# Free vacancies in silicon with saturable nitrogen traps

Lightly doped silicon contains 10¹³ nitrogen pairs per cm$^3$. In the model used here each pair is a trap that holds either no vacancy or one. How many vacancies stay free when the total number is fixed?

All concentrations are numbers per crystal volume:

- $V$: total vacancies, free and bound
- $N$: total traps, empty and filled
- $b$: filled traps, which equals the bound vacancies
- $c = V - b$: free vacancies

The binding constant $K$ is defined by the balance between empty and filled traps,

$$K=\frac{b}{c\,(N-b)} .$$

It has the dimension of a volume, so $Kc$ and $KN$ are pure numbers. $V$, $N$ and $K$ are positive. Vacancies, traps and filled traps are treated as neutral, so the doping does not enter.

The result to be derived is

$$\boxed{\,c=\frac1K\;\frac{-[1+K(N-V)]+\sqrt{[1+K(N-V)]^2+4KV}}{2}\,}$$

with the limit $c\to V/(1+KN)$ when $Kc\ll 1$.

**Predict first.** Suppose $V$ is larger than $N$. What is the smallest value that $c$ can have, however strong the binding?

*Answer.* At most $N$ vacancies can be bound, so $c\ge V-N$. Keep this bound in mind as a check on the final formula.

## First route: follow the capture and release in time

Let an empty trap capture a free vacancy with rate coefficient $k_c$, and let a filled trap release its vacancy with rate $k_e$. Both coefficients are constant. The filled traps then obey

$$\frac{db}{dt}=k_c\,(V-b)(N-b)-k_e\,b .$$

In the steady state the two terms are equal, which gives $b/[c(N-b)]=k_c/k_e$. By the definition above, $K=k_c/k_e$.

**Predict.** The right-hand side is quadratic in $b$, so it has two zeros. Which one can the crystal reach?

Divide out $k_c$ and collect powers of $b$:

$$\frac{db}{dt}=k_c\left[b^2-S\,b+VN\right],\qquad S=V+N+\frac1K .$$

The zeros are

$$b_\pm=\frac{S\pm\sqrt{S^2-4VN}}{2} .$$

To place them, insert $b=V$ and then $b=N$ into the original rate equation. The capture term vanishes in both cases, and the rate is $-k_eV$ or $-k_eN$. Both values are negative. An upward-opening parabola is negative between its zeros, so $V$ and $N$ both lie between $b_-$ and $b_+$. At $b=0$ the rate is $k_cVN>0$, so $b_-$ is positive. Altogether

$$0<b_-<\min(V,N)\le\max(V,N)<b_+ .$$

The zero $b_+$ would need more bound vacancies than there are vacancies or traps. The reachable one is $b_-$.

**Predict.** Does the crystal move towards $b_-$, or away from it?

Write the rate in factored form:

$$\frac{db}{dt}=k_c\,(b-b_-)(b-b_+) .$$

Below $b_-$ both brackets are negative and $b$ grows. Between $b_-$ and $\min(V,N)$ the brackets have opposite signs and $b$ falls. Every permitted starting value therefore leads to $b_-$.

The motion can be solved completely. Differentiating the logarithm of a ratio of distances gives

$$\frac{d}{dt}\ln\frac{b_--b}{b_+-b}=-\frac{(b_+-b_-)}{(b-b_-)(b-b_+)}\frac{db}{dt}=-k_c(b_+-b_-)\equiv-\lambda .$$

If all vacancies are free at $t=0$, the ratio starts at $b_-/b_+$, and

$$b(t)=b_-\,\frac{1-e^{-\lambda t}}{1-(b_-/b_+)\,e^{-\lambda t}} .$$

At $t=0$ this is zero, and for $t\to\infty$ it is $b_-$.

**Your step.** Find the free concentration from $c=V-b_-$ before reading on.

Subtraction gives

$$c=\frac{V-N-1/K+\sqrt{S^2-4VN}}{2} .$$

Multiply numerator and denominator by $K$. The part outside the root becomes $-[1+K(N-V)]$. Under the root stands

$$K^2(S^2-4VN)=1+2(N+V)K+K^2(N-V)^2 .$$

Expanding the square in the boxed result gives

$$[1+K(N-V)]^2+4KV=1+2(N-V)K+K^2(N-V)^2+4KV ,$$

which is the same expression. The boxed result follows. The same rewriting gives the relaxation rate

$$\lambda=k_e\sqrt{[1+K(N-V)]^2+4KV} .$$

## Second route: minimise the free energy

Now forget the rates. Take a crystal of volume $\Omega$ at fixed temperature $T$ and count arrangements.

Free vacancies can occupy $\rho\,\Omega$ lattice sites, with the sites belonging to traps left out. A bound vacancy has an energy lower by $E_b$ than a free one, and it has $g$ equivalent positions at its trap. Vibrational contributions are taken as equal for free and bound vacancies. The number of arrangements with $b\,\Omega$ bound vacancies is

$$W=\binom{\rho\,\Omega}{c\,\Omega}\binom{N\Omega}{b\,\Omega}\,g^{\,b\Omega},\qquad c=V-b .$$

**Predict.** Energy favours binding. What does the entropy of the free vacancies favour?

*Answer.* For $c\ll\rho$ there are many empty sites per free vacancy, so releasing a vacancy raises this entropy. The equilibrium is a compromise, and the free energy expresses it.

With Stirling's formula for large numbers, and with $c\ll\rho$, the Helmholtz free energy $F=-E_b\,b\,\Omega-k_BT\ln W$ becomes, apart from a constant,

$$\frac{F}{\Omega k_BT}=-b\left(\frac{E_b}{k_BT}+\ln g\right)+b\ln\frac bN+(N-b)\ln\frac{N-b}{N}+c\left(\ln\frac c\rho-1\right).$$

The second and third terms come from the choice of filled traps. The last comes from the free vacancies on the lattice.

**Your step.** Differentiate with respect to $b$. Remember that $dc/db=-1$.

The derivative is

$$\frac{1}{\Omega k_BT}\frac{dF}{db}=\ln\frac{b}{N-b}-\ln\frac{c}{\rho}-\frac{E_b}{k_BT}-\ln g .$$

It tends to $-\infty$ as $b\to0$ and to $+\infty$ as $b\to\min(V,N)$. The second derivative is

$$\frac{1}{\Omega k_BT}\frac{d^2F}{db^2}=\frac1b+\frac1{N-b}+\frac1c>0 .$$

The free energy therefore has one minimum, where the first derivative vanishes:

$$\frac{b}{c\,(N-b)}=\frac g\rho\,e^{E_b/k_BT}=K .$$

This route supplies the binding constant from an energy and a count of positions. Solving for the filled traps gives

$$b=\frac{NKc}{1+Kc} .$$

**Predict.** What happens to $b$ when $Kc$ becomes large?

*Answer.* It tends to $N$: the traps saturate.

Put this into the conservation of vacancies:

$$V=c+\frac{NKc}{1+Kc} .$$

Multiplication by $1+Kc$ and collection of powers of $c$ give

$$Kc^2+[1+K(N-V)]\,c-V=0 .$$

The product of the two roots is $-V/K$, which is negative. One root is positive and one is negative. A concentration is positive, so the plus sign stands before the square root, and the boxed result follows again.

## The limit of nearly empty traps

Write the conservation law as

$$V=c\left(1+\frac{KN}{1+Kc}\right).$$

For $Kc\ll1$ the inner denominator tends to 1, and $c$ tends to

$$c_0=\frac{V}{1+KN} .$$

**Predict.** Is $c_0$ too high or too low when the traps begin to fill?

Dividing $c$ by $c_0$ and subtracting 1 gives

$$\frac{c-c_0}{c_0}=\frac{Kc\;KN}{1+Kc+KN} .$$

This is positive, so $c_0$ is too low. It is also smaller than $Kc$, because $KN<1+Kc+KN$. The relative shift is thus bounded by the very quantity that was assumed small.

The condition can be checked without solving the quadratic. The bound says $Kc<Kc_0(1+Kc)$. For $Kc_0<1$ this rearranges to

$$Kc<\frac{Kc_0}{1-Kc_0} .$$

A small $Kc_0$ therefore guarantees a small $Kc$.

## A worked case

Take $T=$ 1300 K and the stated trap concentration. The model uses an assumed binding energy $E_b=$ 2.7 eV, an assumed site density $\rho=$ 5 × 10²² cm$^{-3}$ and an assumed number of positions $g=$ 1. Then

- $K=$ 5.86 × 10⁻¹³ cm$^3$
- $KN=$ 5.86

Three assumed vacancy totals are compared: one below $N$, one equal to $N$ and one above it.

**Predict.** In which case will $c_0$ fail most clearly?

| $V$ (cm$^{-3}$) | $c$ (cm$^{-3}$) | $b$ (cm$^{-3}$) | $c_0$ (cm$^{-3}$) | $Kc$ |
|---|---|---|---|---|
| 10¹² | 1.57 × 10¹¹ | 8.43 × 10¹¹ | 1.46 × 10¹¹ | 0.0921 |
| 10¹³ | 3.36 × 10¹² | 6.64 × 10¹² | 1.46 × 10¹² | 1.97 |
| 5 × 10¹³ | 4.04 × 10¹³ | 9.60 × 10¹² | 7.28 × 10¹² | 23.7 |

These values belong to the model with its assumed parameters.

In the first row $Kc$ is below one tenth, so the relative shift of $c$ from $c_0$ is below one tenth as well. In the last row $c_0$ is less than one fifth of $c$. The linear formula keeps binding the same fraction of the vacancies, although the traps are nearly full.

$V$ is varied in the plot, with $N=$ 10¹³ cm$^{-3}$ and $K=$ 5.86 × 10⁻¹³ cm$^3$ held fixed, and the free concentration $c$ is compared with $c_0$ and with the lower bound from the beginning. At small $V$ the full result follows $c_0$. It then bends upwards as the traps fill, and beyond $V=N$ it approaches the line $V-N$ from above.

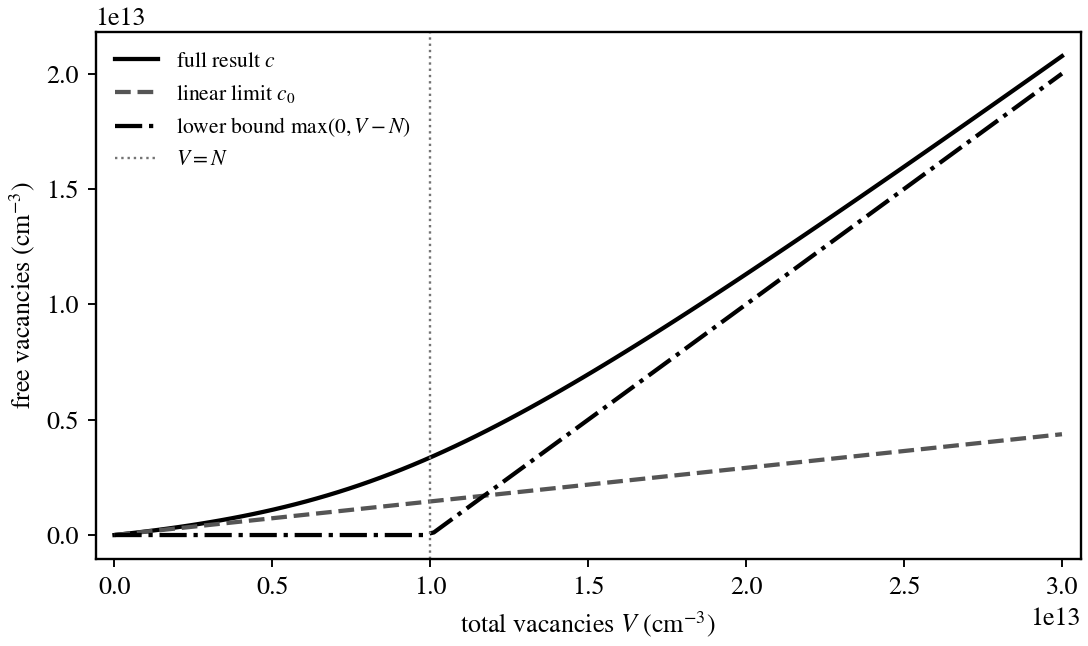

The last row also passes the check from the beginning. Since the empty traps number $N-b=N/(1+Kc)$, conservation can be written as

$$c=V-N+\frac{N}{1+Kc} .$$

The free concentration lies above $V-N$ by the concentration of empty traps, here 4.05 × 10¹¹ cm$^{-3}$.

**Predict.** If one more vacancy is added, what share of it remains free? Is the share the same in the first and the last row?

Differentiate the conservation law with respect to $c$ and invert:

$$\frac{dc}{dV}=\frac{1}{1+KN/(1+Kc)^2} .$$

The share is 0.169 in the first row and 0.990 in the last. Empty traps buffer the free concentration against added vacancies, and filled traps lose this effect.

The first route adds a time scale. For the middle row $\lambda=$ 4.95 $k_e$, so the approach to the steady state has a larger rate constant than the release from a single filled trap.

## What each route assumes

**Both routes** assume that

- each trap holds at most one vacancy, and all traps are alike;
- $V$ and $N$ stay fixed, so no vacancies are lost to interstitials, voids or surfaces during the exchange;
- free vacancies and traps are spread uniformly, and each trap acts independently of the others.

**The first route** assumes further that

- capture is proportional to the product $c(N-b)$, and release is proportional to $b$;
- $k_c$ and $k_e$ are constant in time and do not depend on the filling;
- the exchange has lasted long enough, $\lambda t\gg1$, for the steady state to be reached.

It needs no binding energy and no count of arrangements. In return it leaves $K$ as a ratio of two rate coefficients.

**The second route** assumes further that

- the crystal is in thermal equilibrium at one temperature with respect to binding and release;
- free vacancies are dilute on the lattice, $c\ll\rho$, and do not interact;
- the numbers of free vacancies, filled traps and empty traps are large enough for Stirling's formula;
- binding changes the energy by $E_b$ and the number of positions by $g$, with no change in the vibrational contribution.

It needs no rate coefficients, and it cannot say how long equilibration takes. In return it gives the temperature dependence of $K$.

**Last prediction.** What follows if the assumptions of both routes hold together?

*Answer.* The two expressions for $K$ must agree:

$$\frac{k_c}{k_e}=\frac g\rho\,e^{E_b/k_BT} .$$

Once the capture coefficient, the binding energy and the two counts $g$ and $\rho$ are known, the release rate is fixed.